\section{Ionisation balance of a stratified electronegative discharge}

A symmetric plasma slab fills $-L<x<L$ between two absorbing walls. Its negative ions occupy a core $|x|<l$. Two electropositive halos, $l<|x|<L$, separate the core from the walls. The task is to find the ionisation frequency that sustains this structure in steady state, for given $l$ and $L$. With $\nu$ the net ionisation frequency and $D_a$ the ambipolar diffusion coefficient of the halo, the answer is the smallest positive root $\beta$ of
\begin{equation}
\cot[\beta(L-l)]=\beta l,\qquad \beta=\sqrt{\nu/D_a}.
\label{eq:result}
\end{equation}

\subsection{Premises and conventions}

Densities and fluxes are time averages and depend on $x$ alone. A flux $\Gamma$ is positive towards $+x$. By symmetry the half $0\le x\le L$ suffices. The premises are:

\begin{enumerate}
\item The plasma is quasineutral, and the sheaths have zero thickness. The singly charged positive ions have density $n_+$, the electrons $n_e$ and the negative ions $n_-$, with $n_+=n_e+n_-$.
\item Electrons follow a Boltzmann relation at uniform temperature $T_e$.
\item In the core $n_e$ has the uniform value $n_0$. In the halo $n_-=0$.
\item Positive ions in the halo move by drift and diffusion, with uniform mobility $\mu_+$ and temperature $T_+$.
\item The net production of positive ions per unit volume is $\nu n_e$ in the halo. Its mean over the core is $\nu n_0$, with the same uniform $\nu$. Here ``net'' means ionisation minus volume loss of positive ions.
\item The plasma density vanishes at the wall, $n_e(L)=0$.
\end{enumerate}

The third premise follows from a limit. Let the negative ions also obey a Boltzmann relation, at temperature $T_-$. With the potential $\phi$ set to zero at the centre,
\begin{equation}
\frac{n_e}{n_e(0)}=\exp\!\left(\frac{e\phi}{k_BT_e}\right),\qquad
\frac{n_-}{n_-(0)}=\exp\!\left(\frac{e\phi}{k_BT_-}\right).
\end{equation}
Elimination of $\phi$ gives
\begin{equation}
\frac{n_e}{n_e(0)}=\left[\frac{n_-}{n_-(0)}\right]^{T_-/T_e}.
\end{equation}
At any fixed non-zero ratio $n_-/n_-(0)$ the right side tends to 1 as $T_-/T_e\to0$. The negative-ion density can then fall by any chosen factor while the electron density stays flat. The model replaces the edge of this region by a sharp interface at $x=l$.

\subsection{Step 1: the flux law in the halo}

In the halo $n_+=n_e\equiv n$. The positive-ion flux is
\begin{equation}
\Gamma_+=\mu_+nE-D_+\frac{dn}{dx},\qquad D_+=\frac{\mu_+k_BT_+}{e},
\label{eq:drift}
\end{equation}
where the second relation is Einstein's. The Boltzmann relation of the electrons fixes the field:
\begin{equation}
E=-\frac{d\phi}{dx}=-\frac{k_BT_e}{e}\,\frac{1}{n}\frac{dn}{dx}.
\end{equation}
Inserting this field in \eqref{eq:drift} gives
\begin{equation}
\Gamma_+=-D_a\frac{dn}{dx},\qquad D_a=\frac{\mu_+k_B(T_e+T_+)}{e}.
\label{eq:ambipolar}
\end{equation}

\subsection{Step 2: the density in the halo}

In steady state the divergence of the flux equals the net production:
\begin{equation}
\frac{d\Gamma_+}{dx}=\nu n .
\end{equation}
With \eqref{eq:ambipolar} and $\beta^2=\nu/D_a$ this becomes
\begin{equation}
\frac{d^2n}{dx^2}+\beta^2n=0 .
\end{equation}
The general solution is a sum of $\sin[\beta(L-x)]$ and $\cos[\beta(L-x)]$. The cosine equals 1 at $x=L$, so the wall condition removes it.

The potential is continuous at the interface, and the electrons obey one Boltzmann relation on both sides. Hence $n_e$ is continuous there, and $n(l)=n_0$ fixes the amplitude:
\begin{equation}
n(x)=n_0\,\frac{\sin[\beta(L-x)]}{\sin[\beta(L-l)]},\qquad l\le x\le L .
\label{eq:profile}
\end{equation}
Differentiation at the interface gives the flux that enters the halo:
\begin{equation}
\Gamma_+(l^+)=-D_a\left.\frac{dn}{dx}\right|_{l^+}=D_a\beta n_0\cot[\beta(L-l)] .
\label{eq:halo}
\end{equation}

\subsection{Step 3: the flux out of the core}

Symmetry gives $\Gamma_+(0)=0$. Integrating the steady-state balance over the core, with the mean production of premise 5, gives
\begin{equation}
\Gamma_+(l^-)=\nu n_0l .
\label{eq:core}
\end{equation}
This step needs neither the profile of $n_+$ in the core nor the transport law there. In particular, the law \eqref{eq:ambipolar} is not applied to the core, where $n_+\ne n_e$.

\subsection{Step 4: matching}

The interface carries no surface source of ions, so the positive-ion flux is continuous. Equating \eqref{eq:halo} and \eqref{eq:core} and dividing by $D_a\beta n_0$ gives
\begin{equation}
\cot[\beta(L-l)]=\frac{\nu l}{D_a\beta}=\beta l ,
\end{equation}
which is \eqref{eq:result}.

For $l>0$ the gradient of $n_e$ jumps at the interface. It is zero on the core side and $-\beta^2ln_0$ on the halo side. The matching condition is continuity of flux, and the two regions have different relations between flux and electron gradient.

A balance over the whole half-slab checks the result. The integral of \eqref{eq:profile} over the halo is $n_0(1-\cos\theta)/(\beta\sin\theta)$, where $\theta=\beta(L-l)$. The total production is therefore
\begin{equation}
\nu\int_0^Ln_e\,dx
=D_a\beta n_0\left[\beta l+\frac{1}{\sin\theta}-\cot\theta\right]
=\frac{D_a\beta n_0}{\sin\theta},
\end{equation}
where the last step uses \eqref{eq:result}. The right side is the flux $-D_a\,dn/dx$ at $x=L$, so every ion produced on balance reaches the wall.

\subsection{Which root, and how to find it}

Take $0<l<L$. The density \eqref{eq:profile} must be positive throughout $l\le x<L$, which requires $0<\theta<\pi$. In addition $\cot\theta=\beta l>0$, which narrows the interval to $0<\theta<\pi/2$.

Substituting $\beta=\theta/(L-l)$ in \eqref{eq:result} gives
\begin{equation}
\theta\tan\theta=\frac{L-l}{l}.
\label{eq:theta}
\end{equation}
On $0<\theta<\pi/2$ the left side rises continuously and monotonically from zero to infinity. There is thus one admissible root for each $l$ between 0 and $L$. It is the smallest positive root in $\beta$, since every other positive root has $\theta>\pi/2$.

The same substitution gives the eigenvalue in parametric form:
\begin{equation}
\beta L=\theta+\cot\theta,\qquad
\frac{l}{L}=\frac{1}{1+\theta\tan\theta}.
\label{eq:param}
\end{equation}
Choosing $\theta$ yields a matching pair of core size and eigenvalue without solving an equation.

\subsection{How the core changes the required ionisation}

Without a core, $l=0$, the condition becomes $\cot(\beta L)=0$. Its smallest positive root is the electropositive value
\begin{equation}
\beta_0L=\frac{\pi}{2},\qquad \nu_0=D_a\left(\frac{\pi}{2L}\right)^2 .
\end{equation}
For $l>0$, differentiation of \eqref{eq:param} gives
\begin{equation}
\frac{d(\beta L)}{d\theta}=1-\frac{1}{\sin^2\theta}=-\cot^2\theta<0 .
\end{equation}
A larger core means a smaller $\theta$ by \eqref{eq:theta}, and a smaller $\theta$ means a larger $\beta L$. At fixed $L$ and $D_a$ the core therefore raises the required ionisation frequency, and it does so monotonically:
\begin{equation}
\frac{\nu}{\nu_0}=\left(\frac{2\beta L}{\pi}\right)^2>1 .
\end{equation}

The flux balance shows the reason. Suppose the frequency stays at $\nu_0$. The halo solution that vanishes at the wall needs an incoming flux of $D_a\beta_0n_0\cot[\beta_0(L-l)]$. Since $\beta_0L=\pi/2$, this equals $D_a\beta_0n_0\tan(\beta_0l)$. The flat core supplies $D_a\beta_0n_0\,\beta_0l$, which is less, because $\tan u>u$ for $0<u<\pi/2$. An electropositive centre with the same density at $x=l$ would have a cosine profile that rises towards $x=0$, and so would contain more electrons to ionise the gas. The flat core lacks this surplus. A higher $\nu$ closes the gap, as it raises $\beta l$ and lowers $\cot[\beta(L-l)]$.

\subsubsection{Small core}

Since $\cot\theta=\beta l$ with $0<\theta<\pi/2$, we have $\theta=\pi/2-\arctan(\beta l)$. Adding $\beta l$ to both sides gives
\begin{equation}
\beta L=\frac{\pi}{2}+\beta l-\arctan(\beta l).
\end{equation}
For small $u$, $u-\arctan u=u^3/3+O(u^5)$. To leading order $\beta l=(\pi/2)(l/L)$, so
\begin{equation}
\beta L=\frac{\pi}{2}+\frac{\pi^3}{24}\left(\frac{l}{L}\right)^3+\dots,\qquad
\frac{\nu}{\nu_0}=1+\frac{\pi^2}{6}\left(\frac{l}{L}\right)^3+\dots
\end{equation}
The first correction is cubic because a cosine is flat at its maximum: replacing its top by a constant removes an area of third order in $l$.

The plot below shows $\nu/\nu_0$ against $l/L$ at fixed $L$ and $D_a$, from the full matching condition and from the expansion through the cubic term. The required frequency barely changes for a small core and climbs steeply as the halo becomes thin. The expansion stays close to the full result until the core fills about half of the slab, and falls well below it for the largest cores shown.

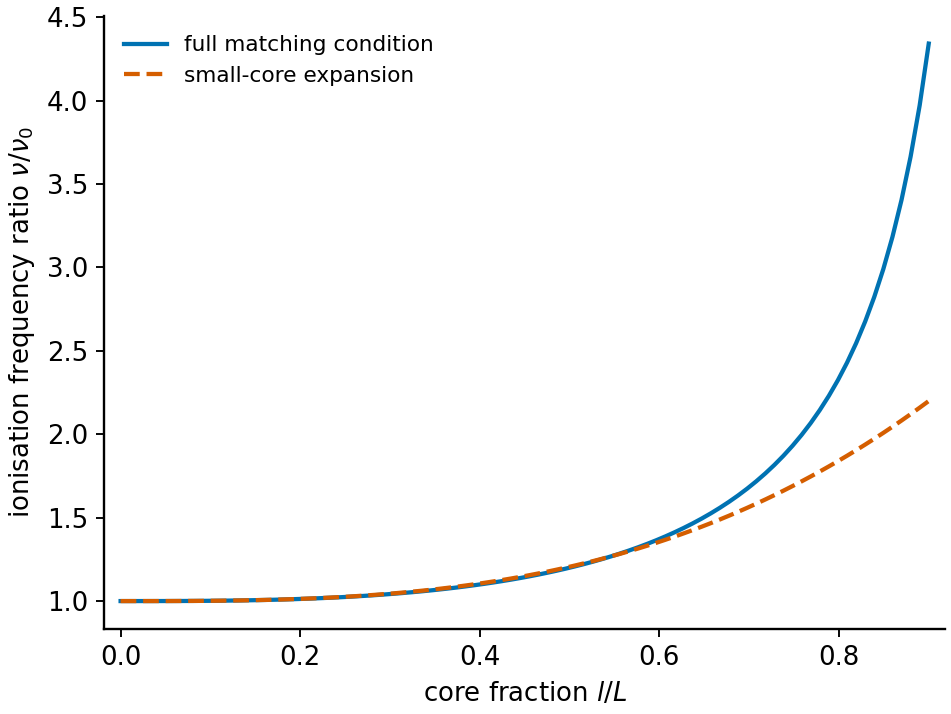

\subsubsection{Thin halo}

Multiplying \eqref{eq:result} by $\theta=\beta(L-l)$ gives
\begin{equation}
\nu=\frac{D_a}{l(L-l)}\,\theta\cot\theta .
\end{equation}
As $l\to L$, $\theta\to0$ and $\theta\cot\theta\to1$. Then $\nu l n_0$ approaches $D_an_0/(L-l)$: the core production leaves through a halo with a linear density profile. The required frequency diverges in this limit, because the wall density stays zero while the halo becomes arbitrarily thin.

\subsection{What the common frequency assumes}

Attachment turns an electron into a negative ion and leaves the number of positive ions unchanged. It does not enter \eqref{eq:core} directly. Recombination of positive with negative ions does enter. Let $\nu_{iz}$ be a uniform ionisation frequency, and let $R(x)$ be the recombination rate per unit volume in the core. The mean net frequency in the core is
\begin{equation}
\nu_c=\nu_{iz}-\frac{1}{n_0l}\int_0^lR(x)\,dx .
\end{equation}
If the halo has no volume loss of positive ions, its frequency is $\nu_{iz}$. Premise 5 then holds if $R=0$. With attachment confined to the core and no negative-ion flux across $x=l$, steady state requires detachment to balance attachment over the core.

For $R>0$, write $\nu_c=r\nu_{iz}$ with $0<r<1$, and $\beta=\sqrt{\nu_{iz}/D_a}$. Repeating step 4 gives
\begin{equation}
\cot[\beta(L-l)]=r\beta l,\qquad \theta\tan\theta=\frac{L-l}{rl}.
\end{equation}
A smaller $r$ gives a larger $\theta$ and hence a larger $\beta$ at fixed $l$ and $L$. Recombination in the core thus raises the required ionisation further. As $r\to0$, $\beta(L-l)\to\pi/2$: the halo then sustains itself without any flux from the core.

\subsection{Illustration: a CF$_4$ plasma}

Consider a model of a CF$_4$ plasma at 100 mTorr in a gap of 3 cm, so that $L=$ 1.50 cm. The following parameters are assumed:

\begin{itemize}
\item core half-width $l=$ 1 cm;
\item electron temperature $k_BT_e=$ 3 eV;
\item gas and positive-ion temperature $T_g=T_+=$ 300 K;
\item reduced positive-ion mobility $\mu_r=$ 1 cm$^2$/(V\,s), referred to the gas density at $p_0=1$ atm and $T_0=$ 273.15 K;
\item equal net frequencies in core and halo, as in premise 5.
\end{itemize}

Let the mobility be inversely proportional to the gas density. For an ideal gas at pressure $p$,
\begin{equation}
\mu_+=\mu_r\,\frac{p_0}{p}\,\frac{T_g}{T_0}.
\end{equation}
This gives $\mu_+=$ 0.835 m$^2$/(V\,s), and \eqref{eq:ambipolar} gives $D_a=$ 2.53 m$^2$/s.

The right side of \eqref{eq:theta} is 0.500, and the root is $\theta=$ 0.653. Hence $\beta L=\theta L/(L-l)=$ 1.96, compared with $\pi/2=$ 1.57 without a core. The required net ionisation frequency is
\begin{equation}
\nu=D_a\left(\frac{\beta L}{L}\right)^2 ,
\end{equation}
which evaluates to 43.1 ms$^{-1}$. The electropositive slab with the same $D_a$ and $L$ needs $\nu_0=$ 27.7 ms$^{-1}$. In this model the core raises the required ionisation frequency by a factor of 1.56.

The flux balance confirms the direction. In units of $D_a\beta_0n_0$, at the frequency $\nu_0$ the core would supply 1.05 while the halo would need 1.73. At the frequency $\nu$, in units of $D_a\beta n_0$, supply and need are both 1.31.